# Elmore delay of an RC tree

## 1. Premises and notation

I take a tree of resistors whose root is held by an ideal voltage source. The other nodes are numbered $1,\dots,n$. Each node $i$ has one parent $p(i)$, which is either another numbered node or the root. My premises are these.

- A resistor $r_i>0$ joins node $i$ to its parent $p(i)$. There are no other resistors, so there are no loops and no resistive path to ground.
- A capacitor $C_i>0$ joins node $i$ to ground. No capacitor joins two numbered nodes.
- All element values are constant.
- All capacitors are uncharged at $t=0$, when the root voltage steps from $0$ to $V_0$.

I label a resistor by its lower node. Two sets then describe the tree:

- $P(i)$ is the set of resistors on the path from the root to node $i$, with $r_i$ included.
- $D(j)$ is the set of nodes reached through resistor $r_j$, with node $j$ included.

Node $k$ is reached through $r_j$ precisely when $r_j$ lies on the path to $k$. Hence
$$k\in D(j)\iff j\in P(k). \tag{1}$$

The shared resistance of two nodes is
$$R_{ki}=\sum_{j\in P(k)\cap P(i)} r_j . \tag{2}$$

I write $s_i=v_i/V_0$ for the normalised step response and $u_i=1-s_i$ for what is still missing from the final value. The resistor currents are finite and every $C_i$ is positive, so the node voltages are continuous at $t=0$ and $s_i(0)=0$.

The network is linear and time-invariant, so its response to a unit-area voltage impulse at the root is the time derivative of the unit step response:
$$h_i(t)=\frac{ds_i}{dt}=-\frac{du_i}{dt},\qquad t>0 .$$
Since $s_i$ has no jump at $t=0$, $h_i$ contains no delta function there. The quantity I want is the first moment
$$T_i=\int_0^\infty t\,h_i(t)\,dt , \tag{3}$$
which I call the Elmore delay of node $i$. The claim to be proved is
$$T_i=\sum_{k=1}^{n}R_{ki}C_k .$$

## 2. The response settles exponentially

The moment integral needs convergence, so I settle that first. Kirchhoff's current law at node $i$ equates the capacitor current to the currents arriving from the parent and from the children $m$ of node $i$. In terms of $u$, with $u=0$ at the root, it reads
$$C_i\frac{du_i}{dt}=\frac{u_{p(i)}-u_i}{r_i}+\sum_{m:\,p(m)=i}\frac{u_m-u_i}{r_m}.$$

I collect these equations as
$$C\,\frac{du}{dt}=-G\,u,\qquad u(0)=\mathbf 1, \tag{4}$$
where $C$ is the diagonal matrix of the capacitances and $\mathbf 1$ is the vector of ones. The symmetric matrix $G$ has the diagonal entries
$$G_{ii}=\frac1{r_i}+\sum_{m:\,p(m)=i}\frac1{r_m}.$$
Its off-diagonal entry for two adjacent nodes is minus the conductance between them, and its other entries are zero.

For any real vector $x$, with $x=0$ assigned to the root, collecting terms resistor by resistor gives
$$x^{\mathsf T}Gx=\sum_{i}\frac{(x_i-x_{p(i)})^2}{r_i}\ \ge 0 .$$
If this vanishes, each $x_i$ equals the value at its parent. Going down from the root, every $x_i$ is then zero. So $G$ is positive definite.

Now I set $w=C^{1/2}u$. Equation (4) becomes
$$\frac{dw}{dt}=-Kw,\qquad K=C^{-1/2}GC^{-1/2}.$$
The matrix $K$ is symmetric and positive definite. If $\kappa>0$ is its smallest eigenvalue, expansion in eigenvectors gives $|w(t)|\le e^{-\kappa t}|w(0)|$. Therefore every $u_i$ decays at least as fast as a constant times $e^{-\kappa t}$. Three facts follow:

- $s_i(t)\to1$ as $t\to\infty$;
- $t\,u_i(t)\to0$ as $t\to\infty$;
- the integral of $u_i$ from $0$ to $\infty$ converges.

The first fact also fixes the zeroth moment: $\int_0^\infty h_i\,dt=s_i(\infty)-s_i(0)=1$.

## 3. The voltage drop along a path

I next write the same circuit in terms of paths. Let $I_j$ be the current through $r_j$, counted positive away from the root. I add the current laws of all nodes in $D(j)$. The current in each resistor inside this subtree leaves one node and enters another, so it cancels. What remains is
$$I_j=\sum_{k\in D(j)}C_k\frac{dv_k}{dt}.$$

The voltage between the root and node $i$ is the sum of the drops along $P(i)$:
$$V_0-v_i=\sum_{j\in P(i)}r_jI_j .$$

I divide by $V_0$ and insert the currents:
$$u_i=\sum_{j\in P(i)}r_j\sum_{k\in D(j)}C_k\frac{ds_k}{dt}.$$

Now I exchange the two finite sums. For a fixed $k$, the resistors that contribute satisfy $j\in P(i)$ and $k\in D(j)$. By (1) these are the $j\in P(i)\cap P(k)$, and by (2) their resistances add up to $R_{ki}$. Thus
$$u_i(t)=\sum_{k=1}^{n}R_{ki}\,C_k\,\frac{ds_k}{dt}. \tag{5}$$

A charging current into node $k$ lowers the voltage at node $i$ through the resistance that both paths use.

## 4. The first moment

I integrate (3) by parts, using $h_i=-du_i/dt$:
$$T_i=-\int_0^\infty t\,\frac{du_i}{dt}\,dt=\Big[-t\,u_i\Big]_0^\infty+\int_0^\infty u_i\,dt=\int_0^\infty u_i\,dt. \tag{6}$$
The boundary term vanishes at $t=0$ because of the factor $t$, and at infinity by section 2. So the first moment is the area between the normalised step response and its final value.

Integrating (5) over time gives that area:
$$\int_0^\infty u_i\,dt=\sum_kR_{ki}C_k\,[s_k(\infty)-s_k(0)]=\sum_kR_{ki}C_k .$$

With (6) this is the result:
$$\boxed{T_i=\sum_{k=1}^{n}R_{ki}\,C_k} \tag{7}$$

The individual waveforms have dropped out, since each capacitor enters through the total normalised voltage change at its node, which is 1.

I can reach the same moment from the node equations. Integrating (4) from $0$ to $\infty$ gives $-C\mathbf 1=-G\int_0^\infty u\,dt$, so the vector of delays is
$$T=G^{-1}C\mathbf 1. \tag{8}$$
Equations (7) and (8) hold for every choice of positive capacitances. Their coefficients must therefore agree, which means that the matrix of shared resistances is $G^{-1}$.

## 5. The downstream form

For a calculation by hand I reverse the exchange of sums. Inserting (2) into (7) and using (1),
$$T_i=\sum_{j\in P(i)}r_j\sum_{k\in D(j)}C_k . \tag{9}$$
Each resistor on the path to node $i$ is multiplied by all the capacitance downstream of it, including capacitance on side branches.

A small unbalanced tree shows the bookkeeping. Let node 1 hang from the root, nodes 2 and 3 from node 1, and node 4 from node 3. Then
$$T_2=r_1(C_1+C_2+C_3+C_4)+r_2C_2,$$
$$T_4=r_1(C_1+C_2+C_3+C_4)+r_3(C_3+C_4)+r_4C_4 .$$
Node 2 is delayed by $C_4$ through $r_1$, the resistor that their paths share. The resistors $r_3$ and $r_4$ do not enter $T_2$.

Equation (7) is also linear in the capacitances. Adding $\Delta C$ at node $k$, with the resistors unchanged, shifts the delay of node $i$ by
$$\Delta T_i=R_{ki}\,\Delta C. \tag{10}$$

## 6. What the moment says about a crossing time

A gate responds to a voltage level, so I want to connect $T_i$ with the time at which $s_i$ reaches one half. For this I need the sign of $h_i$.

From (4), $h=-du/dt=C^{-1}Gu$. Differentiating once more gives
$$\frac{dh}{dt}=-C^{-1}G\,h,\qquad h(0^+)=C^{-1}G\mathbf 1 .$$
In row $i$ of $G\mathbf 1$ the conductances to numbered neighbours cancel. The entry is $1/r_i$ if the parent of $i$ is the root, and zero otherwise. So $h(0^+)$ has no negative entry.

Let $\alpha$ be the largest diagonal entry of $C^{-1}G$. The matrix $B=\alpha\,\mathbb 1-C^{-1}G$ has no negative entries, because the off-diagonal entries of $G$ are zero or negative. Then
$$h(t)=e^{-\alpha t}\,e^{Bt}\,h(0^+),$$
and the power series of $e^{Bt}$ has no negative entries for $t\ge0$. Hence $h_i(t)\ge0$.

Together with the unit area of $h_i$, this makes $h_i$ a normalised distribution over time, and $T_i$ is its mean.

It also makes $u_i$ non-increasing. Therefore
$$t\,u_i(t)\le\int_0^tu_i(t')\,dt'\le T_i .$$
At a half-crossing time $t_{50,i}$, where $u_i=1/2$, this becomes
$$t_{50,i}\le 2T_i . \tag{11}$$

## 7. A uniform wire as a tree element

A clock wire has resistance and capacitance spread along its length. Let a segment have total resistance $\rho$ and total capacitance $\gamma$, and let the capacitance $C_b$ hang on its far end. I cut it into $N$ equal sections. Each section is a resistor $\rho/N$ with a capacitor $\gamma/(2N)$ at either end.

Downstream of the resistor of section $q$ lie the far half of that section's capacitance, the $N-q$ later sections, and $C_b$. By (9) the segment contributes
$$\sum_{q=1}^{N}\frac{\rho}{N}\left[\frac{\gamma}{2N}+\frac{(N-q)\gamma}{N}+C_b\right]
=\rho\left[\frac{\gamma}{2N}+\frac{(N-1)\gamma}{2N}+C_b\right]=\rho\left(\frac{\gamma}{2}+C_b\right). \tag{12}$$

The result does not depend on $N$. The total capacitance seen by resistors above the segment does not depend on $N$ either. One section per segment therefore gives the same first moment at the segment ends as any finer division, and the same as the limit $N\to\infty$.

## 8. Numerical illustration: a balanced H-tree clock branch

**The model.** The branch serves a square of side $S=$ 2 mm from its centre. Two level-1 arms of length $\ell_1=S/4$ run left and right. From the end of each, two level-2 arms of length $\ell_2=S/4$ run up and down. The pattern repeats at half the size with $\ell_3=\ell_4=S/8$. There are $2^m$ arms at level $m$, and the 16 ends of level 4 are the clock sinks.

I assume the following parameters for this model:

- wire resistance per length $r=$ 100 Ω/mm at every level;
- wire capacitance per length $c=$ 200 fF/mm to ground at every level;
- sink capacitance $C_L=$ 20 fF;
- clock buffer represented by an ideal step source behind $R_d=$ 50 Ω.

The source is the root, and $R_d$ is the first resistor of the tree.

**Downstream capacitance.** Let $B_m$ be the capacitance of one level-$m$ arm together with everything beyond it. Then
$$B_4=c\ell_4+C_L,\qquad B_m=c\ell_m+2B_{m+1}\quad(m=3,2,1).$$
The buffer resistance carries the charge of both level-1 arms, $2B_1$. By (12), the resistance $r\ell_m$ is multiplied by $B_m-c\ell_m/2$, because half of the arm's own capacitance sits at its upper end. Equation (9) gives, for each sink,
$$T=2R_dB_1+\sum_{m=1}^{4}r\ell_m\left(B_m-\frac{c\ell_m}{2}\right). \tag{13}$$

| Resistor on the path | Resistance (Ω) | Downstream capacitance (pF) | Product (ps) |
|---|---|---|---|
| buffer | 50 | 2.12 | 106.000 |
| level 1 | 50 | 1.01 | 50.500 |
| level 2 | 50 | 0.430 | 21.500 |
| level 3 | 25 | 0.165 | 4.125 |
| level 4 | 25 | 0.0450 | 1.125 |

The sum is $T=$ 183.250 ps. The buffer term makes up more than half of it. All 16 sinks have the same $T$, since (13) contains the same terms for each of them.

**Half-crossing time.** I compare this with the waveform of the network that has one section per arm. Its node capacitances are $C_0=c\ell_1$ at the buffer output, $C_m=c\ell_m/2+c\ell_{m+1}$ at the end of a level-$m$ arm for $m=1,2,3$, and $C_4=c\ell_4/2+C_L$ at a sink. With $g_0=1/R_d$ and $g_m=1/(r\ell_m)$, I look for a solution in which all nodes of level $m$ share one value $u=y_m$:
$$C_m\frac{dy_m}{dt}=g_m(y_{m-1}-y_m)+2g_{m+1}(y_{m+1}-y_m),\qquad y_m(0)=1,$$
where $y_{-1}=0$ and the last term is absent for $m=4$. These five equations have a solution. Assigned to all nodes, it satisfies (4) and the initial condition, so by uniqueness it is the response of the full tree.

Solving $y_4(t)=1/2$ gives $t_{50}=$ 129 ps, which is 0.705 of $T$. It lies below $T$, and so within the bound (11).

How does the half-crossing time compare with the Elmore delay when the buffer is stronger or weaker? The plot shows $t_{50}$ at a sink, $T$ and the bound $2T$ against $R_d$, with $S=$ 2 mm, $r=$ 100 Ω/mm, $c=$ 200 fF/mm and $C_L=$ 20 fF held fixed. All three rise with $R_d$, and $t_{50}$ stays below $T$ over the whole range, while the gap between them widens.

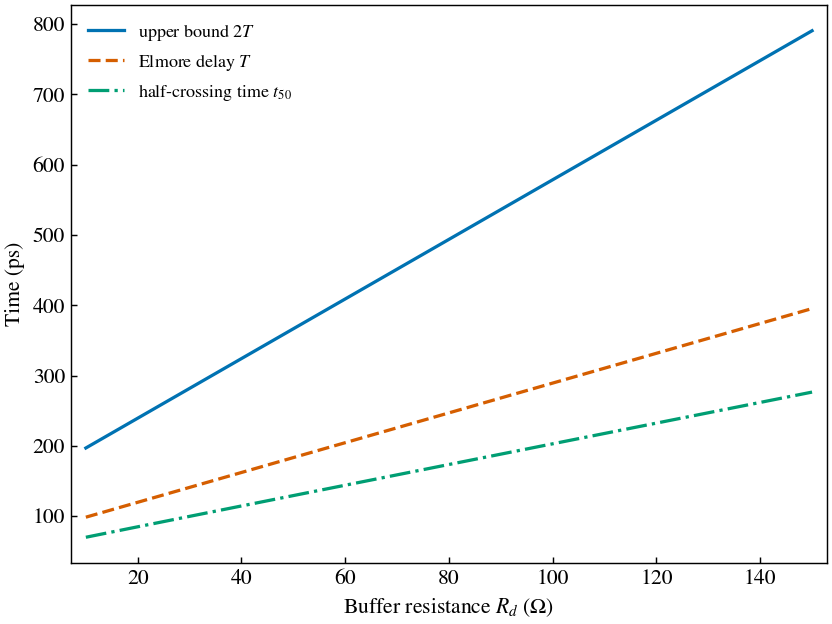

**Skew from one unequal load.** Suppose one sink $a$ receives an assumed extra capacitance $\Delta C=$ 10 fF. By (10) its delay grows by $R_{aa}\Delta C$, and that of another sink $b$ grows by $R_{ab}\Delta C$. The difference in first moments is
$$T_a-T_b=(R_{aa}-R_{ab})\,\Delta C .$$

- If $b$ hangs from the same level-3 end as $a$, the two paths differ in the last arm. The skew is $r\ell_4\Delta C=$ 0.250 ps.
- If $b$ lies in the opposite half of the tree, the paths share $R_d$ alone. The skew is $r(\ell_1+\ell_2+\ell_3+\ell_4)\Delta C=$ 1.50 ps.

In both cases $R_d$ cancels. It delays the two sinks equally, while the unshared wire resistance sets the skew.